# Minimum As₂ flux that keeps an idle InAs wafer free of indium droplets

**Result.** An idle wafer at temperature $T$ receives As₂ molecules at flux $F$ and no indium. Under the premises below, no droplets form if

$$F>F_{\min}=F_{\mathrm{As_2,eq}}-\tfrac12F_{\mathrm{In,eq}} .$$

Here $F_{\mathrm{As_2,eq}}$ is the Hertz–Knudsen flux of As₂ at the pressure $(K/p_0)^2$, $F_{\mathrm{In,eq}}$ is that of In at the vapour pressure $p_0$ of pure liquid indium, and $K=p_{\mathrm{In}}\,p_{\mathrm{As_2}}^{1/2}$ is the equilibrium constant of InAs.

**Conventions.** Fluxes count particles per area and time: atoms for In, molecules for As₂. One As₂ molecule carries two As atoms. $K$ has the dimension of pressure to the power 3/2.

**Premises.**

- The vapour consists of In atoms and As₂ molecules, both ideal gases.
- Each particle that strikes the surface is accommodated (unit accommodation).
- The solid is stoichiometric InAs, and its surface is in local equilibrium with it.
- Liquid indium dissolves no arsenic. Droplet curvature and nucleation barriers are neglected, so liquid appears as soon as the surface reaches the indium activity of the pure liquid.
- The oxide has left the area considered, and this area exchanges no atoms with its surroundings along the surface.

The pressures and enthalpies used below are assumed parameters. The numerical results therefore belong to a model InAs wafer.

## Problem 1: From pressure to flux

**Task.** Find the flux of particles of mass $m$ that strike a wall from an ideal gas at pressure $p$ and temperature $T$. Then find the flux that a surface emits into vacuum.

**Solution.** The gas has the number density $p/(k_BT)$. Let $v$ be the velocity component towards the wall. Its Maxwell distribution gives

$$F(p,m)=\frac{p}{k_BT}\int_0^\infty v\,\sqrt{\frac{m}{2\pi k_BT}}\;e^{-mv^2/(2k_BT)}\,dv .$$

The integral $\int_0^\infty v\,e^{-mv^2/(2k_BT)}dv$ equals $k_BT/m$. Hence

$$F(p,m)=\frac{p}{\sqrt{2\pi m k_BT}} .$$

This is the Hertz–Knudsen flux.

Now let the surface be in equilibrium with this gas. By detailed balance, arrivals and departures of each species are equal. With unit accommodation all arrivals enter the surface, so the surface emits $F(p,m)$. The emission is taken to depend on the temperature and state of the surface alone, so it keeps this value when the gas is removed.

A surface in vacuum can thus be labelled by the pressures $p_{\mathrm{In}}$ and $p_{\mathrm{As_2}}$ of the gas with which it would be in equilibrium. These labels are not pressures in the chamber.

## Problem 2: The two pressures at droplet onset

**Task.** Relate the two pressure labels of an InAs surface, and evaluate them where liquid indium appears. Find the emitted fluxes of the model wafer at 800 K.

**Solution.** Equilibrium with the solid requires

$$\mu_{\mathrm{In}}+\tfrac12\mu_{\mathrm{As_2}}=\mu_{\mathrm{InAs}}(T).$$

For an ideal gas, $\mu_i=\mu_i^\circ(T)+k_BT\ln(p_i/p^\circ)$, where $p^\circ$ is a fixed reference pressure. At fixed temperature the sum $\ln p_{\mathrm{In}}+\tfrac12\ln p_{\mathrm{As_2}}$ is therefore constant, which gives

$$p_{\mathrm{In}}\,p_{\mathrm{As_2}}^{1/2}=K(T),\qquad p_{\mathrm{As_2}}=\frac{K^2}{p_{\mathrm{In}}^2}.$$

Because the liquid dissolves no arsenic, it is pure indium, and its equilibrium vapour pressure is $p_0$. At droplet onset

$$p_{\mathrm{In}}=p_0,\qquad p_{\mathrm{As_2}}=p_A=\left(\frac{K}{p_0}\right)^2 .$$

Abbreviate the emitted fluxes at this point as

$$A=F_{\mathrm{As_2,eq}}=\frac{p_A}{\sqrt{2\pi m_{\mathrm{As_2}}k_BT}},\qquad
B=F_{\mathrm{In,eq}}=\frac{p_0}{\sqrt{2\pi m_{\mathrm{In}}k_BT}} .$$

At 800 K the model wafer has the assumed values $p_0=$ 10⁻⁵ Pa and $K=$ 10⁻⁷ Pa$^{3/2}$. These give $p_A=$ 1.00 × 10⁻⁴ Pa. With $m_{\mathrm{In}}=$ 114.818 amu and $m_{\mathrm{As_2}}=2\times$ 74.922 amu, the fluxes are

- $A=$ 7.61 × 10¹³ cm⁻² s⁻¹ of As₂ molecules,
- $B=$ 8.69 × 10¹² cm⁻² s⁻¹ of In atoms.

## Problem 3: The atom balance decides whether droplets form

**Task.** Start from a surface without liquid. Show that it stays free of droplets if $F>A-B/2$, and that droplets form if $F<A-B/2$.

**Solution.** Let $x=p_{\mathrm{In}}/p_0$ be the indium activity of the surface. By Problem 2, $p_{\mathrm{As_2}}=p_A/x^2$. The surface emits In at the flux $Bx$ and As₂ at the flux $A/x^2$.

Let $n$ be the number of In atoms minus the number of As atoms in the surface layer, per area. Dissolving or growing stoichiometric InAs transfers equal numbers of both and leaves $n$ unchanged. A net loss of arsenic raises $n$, and a loss of indium lowers it:

$$\frac{dn}{dt}=2\left(\frac{A}{x^2}-F\right)-Bx=G(x)-2F,\qquad G(x)=\frac{2A}{x^2}-Bx .$$

The factor 2 counts the atoms in As₂. Take $x$ to be a smooth, increasing function of $n$ that reaches 1 at a finite $n$, with $x<1$ at the start.

The derivative

$$G'(x)=-\frac{4A}{x^3}-B$$

is negative for all $x>0$. As $x$ runs from 0 to infinity, $G$ falls from $+\infty$ to $-\infty$. Hence $G(x)=2F$ has one solution $x_*$. Below $x_*$ the surface gains excess indium, and above $x_*$ it loses it, so the activity moves towards $x_*$.

At saturation $G(1)=2A-B$. Two cases follow.

- **$2F>2A-B$.** Since $G$ falls, $x_*<1$. The activity moves towards a value below saturation and does not reach 1. No liquid forms.
- **$2F<2A-B$.** For all $x\le1$ the rate $dn/dt$ is at least $2A-B-2F>0$. The activity reaches 1 in a finite time, and liquid forms.

The boundary lies at

$$F_{\min}=A-\frac B2=F_{\mathrm{As_2,eq}}-\frac12F_{\mathrm{In,eq}} .$$

At $F=F_{\min}$ the stationary activity is 1, so the surface has no margin against droplets. The criterion is therefore written with a strict inequality.

**Consequence for the wafer.** In the stationary state, InAs is lost at the rate $Bx_*$ in formula units per area and time, because each indium atom that leaves is matched by one arsenic atom. This rate is positive at every finite $F$. Preventing droplets does not stop the loss of InAs.

## Problem 4: How fast droplets collect and how fast they go

**Task.** Liquid indium is present, but the area it covers is neglected. Find the rate at which the liquid grows. The As₂ shutter is closed for a time $t_0$ with the surface saturated from the start, and is then opened to a flux $F>F_{\min}$. Find the time needed to remove the liquid.

**Solution.** While liquid is present, $x=1$. Let $n_L$ be the number of indium atoms in the liquid per area. The excess indium released by the solid goes into the liquid, so

$$\frac{dn_L}{dt}=2(A-F)-B=2(F_{\min}-F).$$

With the shutter closed, $F=0$. If $F_{\min}>0$, the amount collected after $t_0$ is

$$n_L=2F_{\min}t_0 .$$

After the shutter opens, the liquid shrinks at the rate $2(F-F_{\min})$. It is gone after

$$t_r=\frac{F_{\min}}{F-F_{\min}}\,t_0 .$$

The same flux $F_{\min}$ thus separates growth of existing droplets from their removal. As $F$ approaches $F_{\min}$ from above, the removal time diverges.

For $F_{\min}<F<A$ the solid still releases indium at the rate $2(A-F)$, but less than the rate $B$ at which indium evaporates. The droplets then shrink while InAs continues to dissolve.

## Problem 5: The congruent limit

**Task.** Find the stationary activity without incident As₂, and show that $F_{\min}$ vanishes at the congruent limit. Determine the temperature of this limit for constant reaction enthalpies.

**Solution.** For $F=0$ the balance $G(x)=0$ gives

$$x_c^3=\frac{2A}{B}\equiv r .$$

A stationary state with $x_c<1$ is congruent evaporation: the surface loses In and As atoms in equal numbers and carries no liquid. It exists for $r<1$. The congruent limit is $r=1$, where $x_c=1$. In terms of $r$,

$$F_{\min}=\frac B2\,(r-1),$$

so $F_{\min}$ vanishes at $r=1$. For $r<1$ it is negative, and the wafer needs no As₂ to stay free of droplets.

For the temperature dependence, let $h_V$ be the enthalpy of evaporation per In atom. Let $h_A$ be the enthalpy of

$$2\,\mathrm{InAs(s)}\rightarrow2\,\mathrm{In(l)}+\mathrm{As_2(g)}$$

per As₂ molecule. With both constant, the van 't Hoff relation $d\ln p/dT=h/(k_BT^2)$ integrates from a reference temperature $T_0$ to

$$p_0(T)=p_0(T_0)\,e^{-\frac{h_V}{k_B}\left(\frac1T-\frac1{T_0}\right)},\qquad
p_A(T)=p_A(T_0)\,e^{-\frac{h_A}{k_B}\left(\frac1T-\frac1{T_0}\right)} .$$

The factors $\sqrt{T}$ of the two Hertz–Knudsen fluxes cancel in their ratio:

$$r=\frac{2p_A}{p_0}\sqrt{\frac{m_{\mathrm{In}}}{m_{\mathrm{As_2}}}},\qquad
\ln r(T)=\ln r(T_0)-\frac{h_A-h_V}{k_B}\left(\frac1T-\frac1{T_0}\right).$$

Setting $\ln r=0$ yields the congruent temperature

$$\frac1{T_c}=\frac1{T_0}+\frac{k_B\ln r(T_0)}{h_A-h_V}.$$

For $h_A>h_V$ the ratio $r$ rises with temperature, so As₂ is needed above $T_c$ and not below it.

Take $T_0=$ 800 K and the assumed enthalpies $h_V=$ 2.4 eV and $h_A=$ 3.2 eV. The model wafer then has $r(T_0)=$ 17.5 and $T_c=$ 642 K.

## Problem 6: InAs oxide desorption under As₂

**Task.** The model InAs wafer is held at 800 K for oxide desorption, and part of its surface is already bare.

1. Find the minimum As₂ flux for the bare area.
2. Decide whether an incident flux of 10¹⁴ cm⁻² s⁻¹ keeps it free of droplets.
3. Find the consequence of closing the As₂ shutter for 30 s on a saturated surface.
4. Decide whether the same flux suffices if the wafer is in fact at 820 K.

**Solution.**

**1. Minimum flux.** Inserting the fluxes of Problem 2 gives

$$F_{\min}=A-\frac B2 ,$$

with the value 7.18 × 10¹³ cm⁻² s⁻¹ in As₂ molecules. Counted in arsenic atoms, the threshold is twice this value, 1.44 × 10¹⁴ cm⁻² s⁻¹.

**2. Chosen flux.** The incident flux exceeds $F_{\min}$, so no droplets form. Multiplying $G(x_*)=2F$ by $x_*^2$ gives the stationary activity as the positive root of

$$Bx_*^3+2Fx_*^2-2A=0 .$$

The root is $x_*=$ 0.857, which lies below 1. The area loses InAs at the rate $Bx_*=$ 7.45 × 10¹² formula units per cm² and second.

**3. Closed shutter.** Problem 4 gives $n_L=2F_{\min}t_0=$ 4.31 × 10¹⁵ In atoms per cm² in the liquid. When the shutter opens to the chosen flux, the liquid disappears after $t_r=$ 76.2 s.

**4. Hotter wafer.** The pressures of Problem 5, inserted in the Hertz–Knudsen fluxes at each temperature, give the following values for the model wafer.

| $T$ (K) | $F_{\mathrm{As_2,eq}}$ (cm⁻² s⁻¹) | $F_{\mathrm{In,eq}}$ (cm⁻² s⁻¹) | $F_{\min}$ (cm⁻² s⁻¹) |
|---:|---:|---:|---:|
| 620 | 1.21 × 10⁸ | 4.03 × 10⁸ | −8.00 × 10⁷ |
| 700 | 1.07 × 10¹¹ | 6.43 × 10¹⁰ | 7.51 × 10¹⁰ |
| 800 | 7.61 × 10¹³ | 8.69 × 10¹² | 7.18 × 10¹³ |
| 820 | 2.33 × 10¹⁴ | 2.01 × 10¹³ | 2.23 × 10¹⁴ |

At 620 K the wafer is below $T_c$. The negative $F_{\min}$ means that it stays free of droplets with the As₂ shutter closed.

At 820 K the threshold exceeds the chosen flux. Droplets form, and the liquid then grows at the rate $2(F_{\min}-F)=$ 2.46 × 10¹⁴ In atoms per cm² and second. Above $T_c$ the threshold $F_{\min}=\frac B2(r-1)$ rises with temperature. The factor $r-1$ is positive and rises, and $B$ rises as well, because $d\ln B/dT=h_V/(k_BT^2)-1/(2T)$ is positive for $h_V>k_BT/2$, a condition met throughout the table. For this model wafer, a flux above the $F_{\min}$ of the highest temperature in the table therefore also exceeds $F_{\min}$ at the lower temperatures listed.

The threshold $F_{\min}$ crosses the chosen flux of 10¹⁴ cm⁻² s⁻¹ between 800 K and 820 K. It is plotted against temperature above $T_c$ together with $F_{\mathrm{As_2,eq}}$, for fixed enthalpies $h_V=$ 2.4 eV and $h_A=$ 3.2 eV and the pressures of Problem 2 at $T_0=$ 800 K. The two curves nearly coincide at high temperature, whereas towards $T_c=$ 642 K the threshold drops far below $F_{\mathrm{As_2,eq}}$.

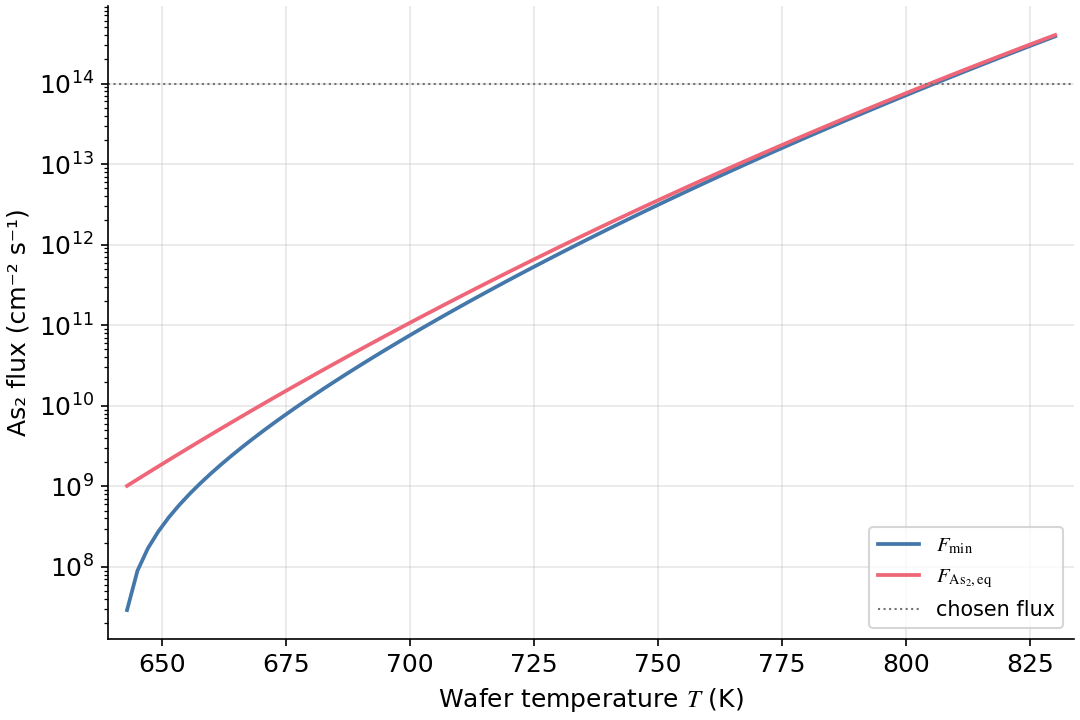

